# How fast does contamination decay against a laminar purge flow?

**Question.** Two zones of a CVD reactor are joined by a flat slit of height 2 mm. Argon flows through the slit towards a zone that contains water vapour, and is meant to keep that vapour from diffusing into the clean zone. If I give the gas a uniform speed $U$, the balance of advection and diffusion yields a concentration proportional to $\exp(-Ux/D)$ at a distance $x$ upstream, where $D$ is the diffusion coefficient. With no slip at the walls, however, the velocity profile is a parabola. Can I still put the mean speed into that exponent? If not, what replaces it, and how far upstream does the water get?

---

**Answer.** Let $U$ be the mean speed, $H$ the full gap and $\mathrm{Pe}=UH/D$ the Péclet number. The contamination decays upstream as $e^{-mx}$, and your uniform flow gives $mH=\mathrm{Pe}$. For parabolic flow between inert walls and $\mathrm{Pe}\gg1$, the result is instead

$$mH\simeq C\sqrt{\mathrm{Pe}},$$

with $C$ = 2.48. The decay is slower because the contaminant travels upstream in thin layers of slow gas at the walls. The derivation below reduces the transport equation to an eigenvalue problem, shows that one mode fixes the decay, and then solves for that mode.

## 1. Premises

1. The walls are stationary parallel planes at $y=0$ and $y=H$. Nothing depends on the third coordinate. The slit occupies $x\ge0$, with $x$ measured **upstream** from the contaminated end, so the gas moves in the $-x$ direction.
2. The flow is steady, laminar and fully developed throughout the slit. The gas is Newtonian, has constant density and viscosity, and does not slip at the walls.
3. The contaminant is dilute and does not affect the flow. Its concentration $c(x,y)$ is steady, it obeys Fick's law with constant $D$, and it does not react in the gas.
4. The walls are inert: they neither take up nor release contaminant.
5. The concentration at the contaminated end is $c(0,y)=c_0>0$, and $c\to0$ uniformly in $y$ as $x\to\infty$.

Under premise 2 the momentum balance makes $d^2u/dy^2$ a constant, where $u(y)$ is the gas speed. With $u=0$ at both walls and $\eta=y/H$,

$$u=U\,w(\eta),\qquad w(\eta)=6\eta(1-\eta),\qquad \int_0^1 w\,d\eta=1 .$$

The shear rate at the walls is $\dot\gamma=6U/H$. The velocity component along $x$ is $-u$, so conservation of the contaminant reads

$$-u(y)\,\frac{\partial c}{\partial x}=D\left(\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial y^2}\right),\qquad \frac{\partial c}{\partial y}=0\ \text{ at } y=0,\,H. \tag{1}$$

## 2. The eigenvalue problem

The coefficients of (1) do not depend on $x$, so we look for modes $c=f(\eta)\,e^{-mx}$ with $m>0$. Insert this form, multiply by $H^2/D$ and write $\mu=mH$:

$$-f''+\mu\,\mathrm{Pe}\,w(\eta)\,f=\mu^2f,\qquad f'(0)=f'(1)=0. \tag{2}$$

For plug flow $w$ is replaced by 1. Then $f=1$ solves (2) with $\mu=\mathrm{Pe}$, which is your result.

For a general profile, integrate (2) across the gap. The term $f''$ drops out by the wall conditions, and division by $\mu$ leaves

$$m=\frac{u_{\rm eff}}{D},\qquad u_{\rm eff}=\frac{\int_0^1u\,f\,d\eta}{\int_0^1f\,d\eta}. \tag{3}$$

This says that advection and back-diffusion cancel through each cross-section. The speed in the exponent is therefore the mean **weighted with the contaminant profile**, and we have to find where the contaminant sits.

## 3. One positive mode fixes the decay

**Existence.** Treat $k=\mu\,\mathrm{Pe}$ for the moment as a free positive parameter. The operator $-d^2/d\eta^2+kw$ with zero slope at both ends is of Sturm–Liouville type. Its lowest eigenvalue $\lambda(k)$ is simple, has a strictly positive eigenfunction, and obeys the Rayleigh principle

$$\frac{\lambda(k)}{k}=\min_g\frac{\int_0^1\left(g'^2/k+w\,g^2\right)d\eta}{\int_0^1g^2\,d\eta}.$$

The quotient is positive, and for each trial function $g$ it does not increase with $k$. Hence $\lambda(k)/k$ is positive and non-increasing. The trial function $g=1$ gives the value 1 and is not an eigenfunction, so $\lambda(k)/k<1$. First-order perturbation theory about the constant function gives $\lambda(k)/k\to1$ as $k\to0$.

Equation (2) has a positive solution when $\mu^2=\lambda(\mu\,\mathrm{Pe})$, that is, when

$$\frac{k}{\mathrm{Pe}^2}=\frac{\lambda(k)}{k}. \tag{4}$$

The left side rises from zero without bound, while the right side is continuous, positive and non-increasing. There is thus one root and no other. Both sides equal $\mu/\mathrm{Pe}$ there, so

$$\mu<\mathrm{Pe}$$

at every Péclet number. For $\mathrm{Pe}\to0$ we have $k<\mathrm{Pe}^2\to0$, and the plug-flow value is recovered. A higher Sturm–Liouville eigenvalue would raise the right side of (4) and move any root to larger $k$. The positive mode therefore has the smallest positive $\mu$.

**Shape.** Since $w$ is symmetric about the mid-plane and the eigenvalue is simple, $f$ is symmetric, and $f'(0)=f'(1/2)=0$. In $f''=(kw-\mu^2)f$ the bracket is negative at the wall and increases up to the mid-plane. It must change sign on the way, because $f''$ integrates to zero over this half of the gap. So $f'$ falls from zero and then returns to zero, staying negative in between. The concentration is highest at the walls and lowest at the mid-plane. We normalise it to $f(0)=1$.

**Bounds on the full solution.** Equation (1) is elliptic and has no term proportional to $c$ itself. By the maximum principle and Hopf's boundary lemma, a non-constant solution can have a minimum neither in the interior nor on a wall where its normal derivative vanishes. A solution that is non-negative at $x=0$ and tends to zero far upstream is therefore non-negative everywhere.

Apply this to the two differences $c-c_0fe^{-mx}$ and $c_0fe^{-mx}/f(1/2)-c$. Both solve (1), and both are non-negative at $x=0$ because $f(1/2)\le f\le1$. Thus

$$c_0\,f(\eta)\,e^{-mx}\;\le\;c(x,y)\;\le\;\frac{c_0}{f(1/2)}\,f(\eta)\,e^{-mx}. \tag{5}$$

The concentration lies between two multiples of the same exponential, so $m$ is the decay constant of the full solution. At the walls the lower bound becomes

$$c(x,0)\ge c_0\,e^{-mx}. \tag{6}$$

## 4. Large Péclet number

As $\mathrm{Pe}\to\infty$, the root $k$ grows without bound. If it stayed bounded, the left side of (4) would tend to zero while the right side stayed above a positive constant.

For large $k$, the term $kw$ in the Rayleigh quotient confines $f$ to the neighbourhood of the walls, where $w$ vanishes. By symmetry we can work at the wall $\eta=0$, where $kw=6k\eta(1-\eta)$. Choose a stretched coordinate that makes the linear part of this term balance $f''$:

$$\eta=\delta\,s,\qquad \delta=(6\mu\,\mathrm{Pe})^{-1/3},\qquad \varepsilon=\mu^2\delta^2 .$$

Multiplying (2) by $\delta^2$ gives

$$-\frac{d^2f}{ds^2}+\left(s-\delta s^2\right)f=\varepsilon f,\qquad 0\le s\le\frac1{2\delta}, \tag{7}$$

with zero slope at both ends. The definitions imply $\varepsilon=\mu^{4/3}(6\,\mathrm{Pe})^{-2/3}$, which can be solved for $\mu$ and then for $\delta=\sqrt\varepsilon/\mu$:

$$\mu=\varepsilon^{3/4}\sqrt{6\,\mathrm{Pe}},\qquad \delta=\frac{\varepsilon^{-1/4}}{\sqrt{6\,\mathrm{Pe}}}. \tag{8}$$

Now let $\delta\to0$. The interval becomes the half-line and (7) becomes Airy's equation, $d^2f/ds^2=(s-\varepsilon)f$. Its bounded solution is

$$f\propto\mathrm{Ai}(s-\varepsilon).$$

The wall condition demands $\mathrm{Ai}'(-\varepsilon)=0$. For $f$ to have no node, $-\varepsilon$ must be the zero of $\mathrm{Ai}'$ nearest the origin. Call this zero $-a$; its magnitude is $a$ = 1.0188. Setting $\varepsilon=a$ in (8) gives the **square-root law**

$$\boxed{\,mH\simeq C\sqrt{\mathrm{Pe}},\qquad C=\sqrt6\,a^{3/4}\,} \tag{9}$$

with $C$ = 2.484. In dimensional form, the decay constant and the thickness $\ell=\delta H$ of the wall layer are

$$m\simeq a^{3/4}\sqrt{\frac{\dot\gamma}{D}},\qquad \ell\simeq a^{-1/4}\sqrt{\frac{D}{\dot\gamma}} .$$

Three consequences follow in this limit.

- The mean speed and the gap enter through the wall shear rate alone. Doubling $m$ at a fixed gap takes four times the flow.
- The effective speed in (3) is $u_{\rm eff}=Dm\simeq a\dot\gamma\ell$. This is the speed of the gas at the distance $a\ell$ from the wall, so the leakage is opposed by the slow gas there.
- The ratio of the true exponent to the plug-flow exponent is $C/\sqrt{\mathrm{Pe}}$, which tends to zero.

## 5. The first correction

To find the error of (9), treat $-\delta s^2$ in (7) as a perturbation. On the whole interval $s-\delta s^2\ge s/2$, so $f$ is exponentially small at the mid-plane, and moving that boundary to infinity changes no power of $\delta$. First-order perturbation theory then gives

$$\varepsilon=a-\sigma\delta+O(\delta^2),\qquad \sigma=\frac{\int_0^\infty s^2\,\mathrm{Ai}^2(s-a)\,ds}{\int_0^\infty\mathrm{Ai}^2(s-a)\,ds}.$$

Put $z=s-a$ and $A=\mathrm{Ai}(z)$. Differentiating the right sides and using $A''=zA$ confirms the antiderivatives

$$\int A^2dz=zA^2-A'^2,$$

$$\int zA^2dz=\tfrac13\left(z^2A^2-zA'^2+AA'\right),$$

$$\int z^2A^2dz=\tfrac15\left(z^3A^2-z^2A'^2+2zAA'-A^2\right).$$

All three vanish at infinity, and $A'=0$ at $z=-a$. In units of $\mathrm{Ai}^2(-a)$, the integrals from $-a$ to infinity are therefore $a$, $-a^2/3$ and $(a^3+1)/5$. Since $s^2=z^2+2az+a^2$,

$$\sigma=\frac{a^3+1}{5a}-\frac{2a^2}{3}+a^2=\frac{8a^2}{15}+\frac1{5a}.$$

To this order we may put $\delta=a^{-1/4}/\sqrt{6\,\mathrm{Pe}}$ in the correction. Expanding $\varepsilon^{3/4}\simeq a^{3/4}-\tfrac34a^{-1/4}\sigma\delta$ in (8) yields

$$mH=C\sqrt{\mathrm{Pe}}-b+O\!\left(\mathrm{Pe}^{-1/2}\right),\qquad b=\frac{3\sigma}{4\sqrt a}, \tag{10}$$

with $\sigma$ = 0.750 and $b$ = 0.557. The correction lowers $m$ because the parabola lies below its tangent at the wall. Equations (9) and (10) hold under premises 1–5 as $\mathrm{Pe}\to\infty$, whereas (2)–(6) hold under those premises at any Péclet number.

## 6. Finite Péclet number

To solve (2) without the limit, expand the symmetric function $f$ in the orthonormal functions $\phi_0=1$ and $\phi_n=\sqrt2\cos2\pi n\eta$ for $n\ge1$, which satisfy the wall conditions. The integrals $w_n=\int_0^1w\cos(2\pi n\eta)\,d\eta$ are $w_0=1$ and $w_n=-3/(\pi n)^2$. The product formula for cosines gives the matrix of $w$, and we also define a diagonal matrix $S$:

$$W_{ij}=\frac{w_{|i-j|}+w_{i+j}}{\sqrt{(1+\delta_{i0})(1+\delta_{j0})}},\qquad S_{ij}=2\pi i\,\delta_{ij}.$$

Here $i,j=0,1,2,\dots$ are indices and $\delta_{ij}$ is the Kronecker symbol. For the coefficient vector $v$, equation (2) becomes $S^2v+\mu\,\mathrm{Pe}\,Wv=\mu^2v$. With $p=Sv/\mu$ this is the symmetric eigenvalue problem

$$\begin{pmatrix}\mathrm{Pe}\,W&S\\S&0\end{pmatrix}\begin{pmatrix}v\\p\end{pmatrix}=\mu\begin{pmatrix}v\\p\end{pmatrix}. \tag{11}$$

By section 3 we need its smallest positive eigenvalue. The table uses 24 basis functions. Using 18 changes the result in the last row by less than one part in a thousand.

| $\mathrm{Pe}$ (plug-flow $mH$) | $mH$ from (11) | Square-root law (9) | Two terms (10) |
|---|---|---|---|
| 1 | 0.995 | 2.48 | 1.93 |
| 4 | 3.71 | 4.97 | 4.41 |
| 10 | 7.14 | 7.85 | 7.30 |
| 40 | 15.1 | 15.7 | 15.2 |
| 160 | 30.8 | 31.4 | 30.9 |

The plug-flow value is within one per cent of the computed one in the first row, and the two-term formula is within one per cent in the last two rows.

The plot below shows $mH$ against $\mathrm{Pe}$, the only parameter of (2), on logarithmic axes. The result from (11) follows the plug-flow line at small $\mathrm{Pe}$ and bends over towards the square-root law around $\mathrm{Pe}=C^2$ = 6.2, where the two limiting lines cross. At $\mathrm{Pe}$ = 40, the value marked for the example in the next section, it already lies close to the two-term formula and well below the plug-flow value.

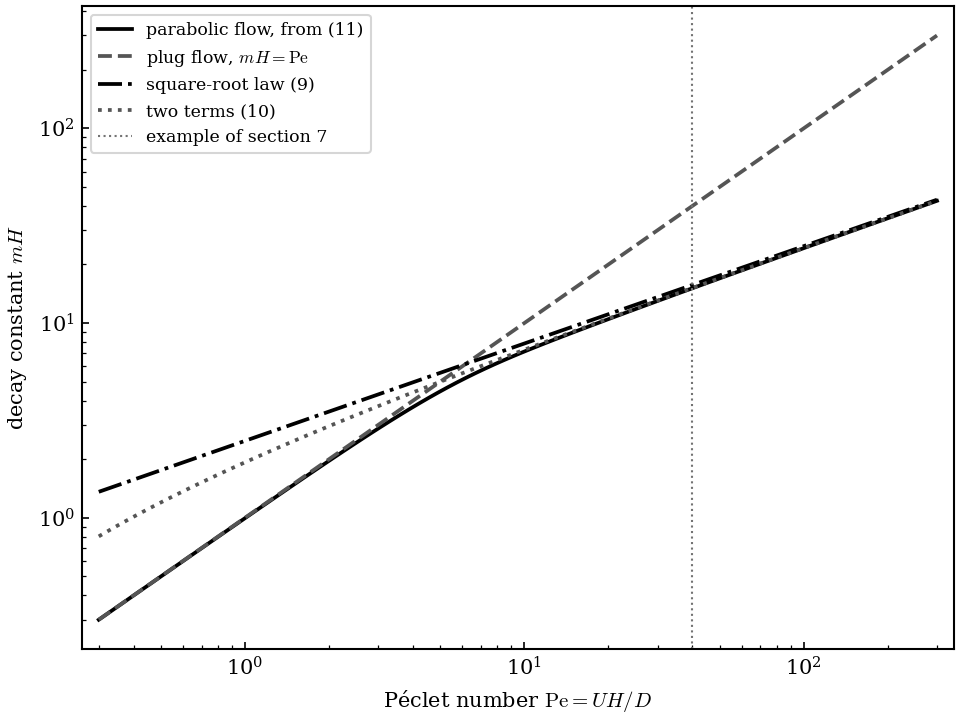

## 7. Water vapour against argon in your gap

Take $H$ = 2 mm and a mean argon speed $U$ = 0.5 m/s. For water vapour in argon, assume a round model value $D$ = 0.25 cm²/s. The following numbers belong to this model, with its inert walls and fully developed flow.

The Péclet number is 40 and the wall shear rate is 1500 s⁻¹. The wall layers have a thickness $\ell$ of 0.128 mm at leading order.

The square-root law gives $mH$ = 15.7, which is 4.0 % above the value 15.1 from (11). With the latter, the decay length is $1/m$ = 0.132 mm, against $D/U$ = 0.0500 mm for plug flow. The effective speed opposing the water is 0.189 m/s.

Suppose the concentration has to fall to $rc_0$ across the whole gap, with $r$ smaller than one by 9 powers of ten. Plug flow predicts that this happens at

$$x_{\rm plug}=\frac DU\ln\frac1r,$$

which is 1.04 mm. By (6), the wall concentration at that position is still at least 4.0 × 10⁻⁴ times $c_0$, exceeding the target by a factor of at least 4.0 × 10⁵. The same inequality shows that meeting the target requires

$$x\ge\frac1m\ln\frac1r .$$

The water therefore stays above the target level for at least 2.74 mm upstream, 2.65 times the plug-flow distance.